CASCADE FORMULA AND REFLECTION RIPPLE
Margin comments for a silicon multimode splitter followed by a germanium detector

The statement under comment. Two blocks with single-mode ports are joined by a guide of one-way amplitude p. Their joint transmission amplitude is

t = t₁ p t₂ / (1 − r₁ r₂ p²),

where r₁ and r₂ are the reflections facing the guide. When the round-trip phase runs through a full turn, the transmitted power swings by

D = 20 log₁₀[(1 + ρ)/(1 − ρ)] dB peak to peak, with ρ = |r₁ r₂ p²|.

1. On "amplitude"

Fields vary in time as exp(−iωt), at one frequency and in the steady state. An amplitude is scaled so that its squared magnitude is the power carried by that wave, and the net power through a port is the incoming squared magnitude minus the outgoing one. All blocks respond linearly.

The guide has length L, propagation constant β and power attenuation coefficient α > 0. One passage multiplies an amplitude by

p = exp(iβL − αL/2),

in either direction. The guide carries one mode, and no other field links the blocks. The splitter may hold many modes inside; their combined effect is contained in the coefficients between its single-mode ports.

Each coefficient refers to a plane. Here the planes of r₁ and r₂ are the two ends of the guide, so that the whole phase βL belongs to p and none of it to the blocks.

2. On "facing the guide"

A block has a reflection at each port, and they need not be equal. Call the waves

a: entering the splitter from the source,
f₁: leaving the splitter into the guide,
f₂: arriving at the second block,
g₂: leaving the second block backwards,
g₁: arriving back at the splitter.

Then r₁ is the ratio f₁/g₁ when a = 0. It is the reflection seen by light that travels backwards into the splitter's output. The reflection that the source sees at the splitter's input is a different coefficient, and the next comment shows that it does not enter t. Likewise r₂ = g₂/f₂ when nothing enters the second block from behind.

3. On the denominator

Let the splitter's other output end in a load without reflection; comment 8 lifts this premise. Four linear relations then hold:

f₁ = t₁ a + r₁ g₁ (splitter)
f₂ = p f₁ (guide, forwards)
g₂ = r₂ f₂ (second block)
g₁ = p g₂ (guide, backwards)

Insert the last three into each other: g₁ = p r₂ f₂ = r₂ p² f₁. The first relation becomes

f₁ = t₁ a + r₁ r₂ p² f₁, so (1 − r₁ r₂ p²) f₁ = t₁ a.

Division is allowed if the bracket is not zero. To see that it is not, send a wave of unit power into one port of a passive block. The reflected power cannot exceed the power sent in, so |r₁| ≤ 1 and |r₂| ≤ 1. Since α > 0 and L > 0, |p| < 1. Hence ρ < 1 and the bracket has magnitude at least 1 − ρ > 0. Therefore

f₂ = p f₁ = t₁ p a / (1 − r₁ r₂ p²).

The second block passes on t₂ f₂, and division by a gives the stated t. The backward transmission of the splitter was not used, so the formula for t does not require the splitter to be reciprocal.

4. On p in the numerator and p² below

The same result can be read as a sum over paths. The direct path crosses the guide once and contributes t₁ p t₂. Each extra round trip adds a reflection at the second block, a backward passage, a reflection at the splitter and a forward passage: a factor r₂ p r₁ p = r₁ r₂ p². With q = r₁ r₂ p²,

t = t₁ p t₂ (1 + q + q² + …).

After the term q^N the sum in the bracket is (1 − q^(N+1))/(1 − q). Because |q| = ρ < 1, the power q^(N+1) tends to zero and the bracket tends to 1/(1 − q). The amplitudes are added before squaring, since all paths carry the same frequency and keep a fixed phase relation.

5. On multiplying matrices in a circuit model

Scattering matrices give outgoing waves from incoming ones. At a junction the wave outgoing from one block is incoming to the next, so their plain product does not describe a cascade. A matrix that gives the waves on the left from the waves on the right does multiply along the chain.

For a two-port with forward transmission t ≠ 0, backward transmission t′, left reflection r and right reflection r′, write A and B for the forward and backward waves on the left, and C and E for those on the right. The scattering relations are

C = t A + r′ E,
B = r A + t′ E.

Solve the first for A and insert it into the second:

A = (C − r′ E)/t,
B = [r C + (t t′ − r r′) E]/t.

The first row of the transfer matrix is thus (1, −r′)/t, and its first column is (1, r)/t. For the guide, A = C/p and B = p E, a diagonal matrix with entries 1/p and p.

In the product block 1, guide, block 2, the upper left entry needs the first row of block 1, which contains r₁, and the first column of block 2, which contains r₂:

[1/p − r₁ p r₂]/(t₁ t₂) = (1 − r₁ r₂ p²)/(t₁ p t₂).

With no wave entering from the far right, E = 0, this entry is A/C = 1/t. Its inverse is the cascade formula again.

6. On t₂ when the second block is a detector

A detector has no output guide. Its field is nevertheless proportional to f₂, the one wave that enters it, and the power absorbed by linear absorption is quadratic in the field. The power absorbed in the germanium is therefore η₂|f₂|², where η₂ is the absorbed fraction of the power arriving at the detector plane. In power formulas η₂ takes the place of |t₂|²:

η = η₂ |t₁|² |p|² / |1 − r₁ r₂ p²|²,

with η the absorbed fraction of the source power |a|². Power conservation at the detector requires η₂ + |r₂|² ≤ 1. Any wave that returns from the rear of the germanium is part of r₂.

7. On a peak above the plain product

When r₁ r₂ p² is real and positive, η exceeds η₂|t₁|²|p|². No power is created. Let b² be the total power that leaves the splitter through its other ports. Passivity of the three parts reads

|a|² + |g₁|² ≥ |f₁|² + b² (splitter)
|f₁|² + |g₂|² ≥ |f₂|² + |g₁|² (guide)
|f₂|² ≥ |g₂|² + η₂|f₂|² (detector)

Add the three lines. The waves inside the guide cancel, leaving |a|² ≥ b² + η₂|f₂|². Hence η ≤ 1 at every phase, provided that the coefficients belong to passive blocks. They cannot be chosen independently of one another.

8. On the splitter's other output

The splitter has three ports, while the formula treats it as a block with two. Take a splitter that is symmetric between its outputs: transmission t₁ from the input to each, reflection r₁ at each, and coupling s from either output to the other. Let the second output see a reflection Γ, so that a wave f₃ leaving there returns as Γf₃. Then

f₁ = t₁ a + r₁ g₁ + s Γ f₃,
f₃ = t₁ a + s g₁ + r₁ Γ f₃.

The second line gives f₃ = (t₁ a + s g₁)/(1 − r₁Γ). Inserted into the first, it replaces the two splitter coefficients by

t₁ → t₁ [1 + sΓ/(1 − r₁Γ)],
r₁ → r₁ + s²Γ/(1 − r₁Γ).

For Γ = 0 these are the bare t₁ and r₁, which justifies the premise of comment 3.

Now put an identical guide and detector on both outputs. Then Γ = r₂ p², and the replaced r₁ itself varies with phase, so it may not be held constant in the ripple formula. Symmetry offers a shorter way. The equations do not change when the arms are exchanged, and their solution is unique, so f₃ = f₁ and both returning waves equal r₂ p² f₁. Hence

f₁ = t₁ a + (r₁ + s) r₂ p² f₁,
f₁ = t₁ a / [1 − (r₁ + s) r₂ p²].

Uniqueness follows from passivity. The sum and the difference of the two arm waves see reflections r₁ + s and r₁ − s. Each belongs to an excitation of a passive block, so neither exceeds 1 in magnitude, and with |r₂ p²| < 1 neither round trip can sustain itself without a source.

The ripple formula applies to the pair with |r₁ + s| in place of |r₁|. Depending on the relative phase of s and r₁, the second detector can raise or lower the ripple.

9. On "peak to peak"

Write r₁ r₂ p² = ρ exp(iφ). Then

|1 − ρ exp(iφ)|² = (1 − ρ cos φ)² + ρ² sin²φ = 1 − 2ρ cos φ + ρ².

As cos φ runs from 1 to −1, this rises from (1 − ρ)² to (1 + ρ)². It stands in the denominator of the power, so the peak lies at φ = 0 and the trough at φ = π. If |t₁|, η₂, |r₁|, |r₂| and |p| stay constant during the sweep, ρ is constant and the prefactor η₂|t₁|²|p|² cancels in the ratio:

η_max/η_min = [(1 + ρ)/(1 − ρ)]².

A power ratio in decibels is 10 log₁₀ of the ratio. The square doubles the prefactor, and D follows. A sweep that covers less than a full turn may miss the peak or the trough; its swing is then at most D.

If the photocurrent is proportional to the absorbed power, the current ratio equals the optical power ratio, and 10 log₁₀ of the current ratio is again D. The electrical power that this current delivers to a fixed resistor goes as the current squared, and its swing in decibels is twice D.

10. On small reflections

Since ln[(1 + ρ)/(1 − ρ)] = 2 artanh ρ,

D = (40/ln 10) artanh ρ = (40/ln 10)(ρ + ρ³/3 + ρ⁵/5 + …).

The leading term is D ≈ 17.37 ρ dB. All omitted terms are positive, so it lies below D. Their sum is less than (ρ³/3)(1 + ρ² + ρ⁴ + …) = ρ³/[3(1 − ρ²)], so D exceeds the leading term by less than the fraction ρ²/[3(1 − ρ²)] of that term.

To leading order in ρ the ripple is thus linear in the product of the two amplitude reflections. Let R₁ = −20 log₁₀|r₁| and R₂ = −20 log₁₀|r₂| be the return losses, and let Λ be the one-way guide loss, all in dB. Then |p|² = 10^(−Λ/10), and

ρ = 10^[−(R₁ + R₂ + 2Λ)/20].

The guide loss counts twice because each round trip crosses the guide twice. Conversely, a measured D gives ρ = tanh(D ln 10/40). It fixes the product of the reflections and the guide loss, not the separate factors.

11. On the level between peak and trough

Let the source spectrum be flat over a whole number of ripple periods, with φ linear in frequency and |t₁|, η₂, |r₁|, |r₂| and |p| constant across the spectrum. The time-averaged absorbed power is then the mean over φ. Use the path sum:

1/|1 − ρ exp(iφ)|² = Σₘ Σₙ ρ^(m+n) exp[i(m − n)φ].

The double sum converges absolutely for ρ < 1, so it may be averaged term by term. Terms with m ≠ n average to zero, and those with m = n leave Σₙ ρ²ⁿ = 1/(1 − ρ²). The mean absorbed fraction is

η_mean = η₂ |t₁|² |p|² / (1 − ρ²).

The product η_max η_min contains 1/[(1 − ρ)²(1 + ρ)²] = 1/(1 − ρ²)². Hence η_mean² = η_max η_min, and on a decibel scale the mean power lies midway between peak and trough.

12. On the ripple period

Let κ = 1/λ be the inverse vacuum wavelength and n_g = (1/2π) dβ/dκ the group index. If n_g and the phases of r₁ and r₂ are constant over one period, a change Δκ shifts φ by 4π n_g L Δκ. Setting this to 2π gives

Δκ = 1/(2 n_g L).

From a peak at λ, the next peak at shorter wavelength is at 1/(1/λ + Δκ), a distance Δλ = λ²Δκ/(1 + λΔκ) away.

13. Numerical illustration

The source wavelength is 1310 nm, so the photon energy is 0.946 eV. This lies above the direct gap of germanium, 0.8 eV at room temperature (compiled value, Waroquiers 2013), and below the fundamental gap of silicon, 1.12 eV at 300 K (compiled value, Wing 2021). One photon can lift an electron across the direct gap of the germanium, while its energy alone does not suffice to cross the gap of the silicon.

The guide from splitter to detector is 0.2 mm long. The following parameters are assumed, so the results belong to this model:

Guide: group index n_g = 4, loss 2 dB/cm.
Splitter: no reflection at the input, |t₁|² = 0.48, r₁ = 0.1, s = −0.08, with t₁ real and positive.
Detector: |r₂| = 0.2, η₂ = 0.9.

First, passivity. The splitter's matrix is real and symmetric, so it cannot raise the total power if its eigenvalues lie between −1 and 1. The lowest is −0.970 and the highest 0.990. For the detector, η₂ + |r₂|² = 0.940, which is below 1.

Next, the round trip, with the other output ended without reflection. The one-way loss is Λ = 0.0400 dB, so |p|² = 0.9908 and

ρ = |r₁||r₂||p|² = 0.0198.

The ripple is D = 0.344 dB peak to peak. The absorbed fraction of the source power swings between 0.412 and 0.446, with phase average 0.428. The peaks are Δκ = 6.25 cm⁻¹ apart, which is Δλ = 1.07 nm from a peak at the source wavelength.

If an identical guide and detector are placed on the other output as well, comment 8 replaces |r₁| by |r₁ + s| = 0.0200. The ripple at each detector is then 0.0689 dB. In this model the coupling s opposes r₁, and the second detector lowers the ripple.

The inverse wavelength κ is varied in the plot over one ripple period, from a peak at κ₀ = 1/λ to the next, with n_g = 4, L = 0.2 mm, r₁ = 0.1, s = −0.08, |r₂| = 0.2 and all other parameters held at the values above. With one detector, and the other output ended without reflection, the absorbed fraction dips from 0.446 to 0.412 midway between the peaks. With identical detectors on both outputs, the curve for each is much flatter.

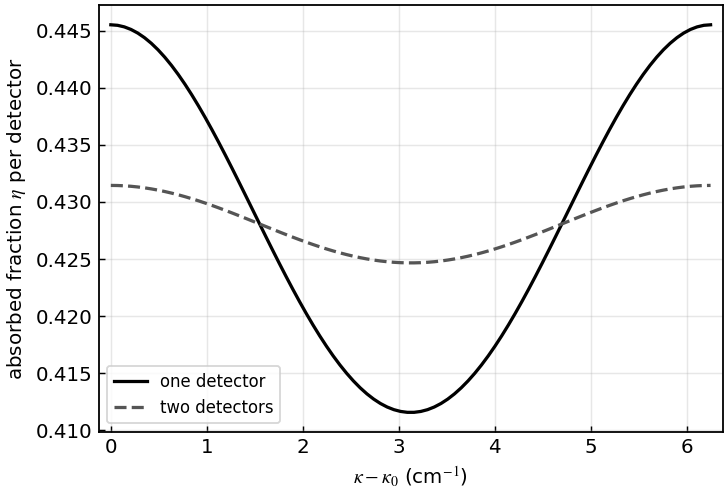

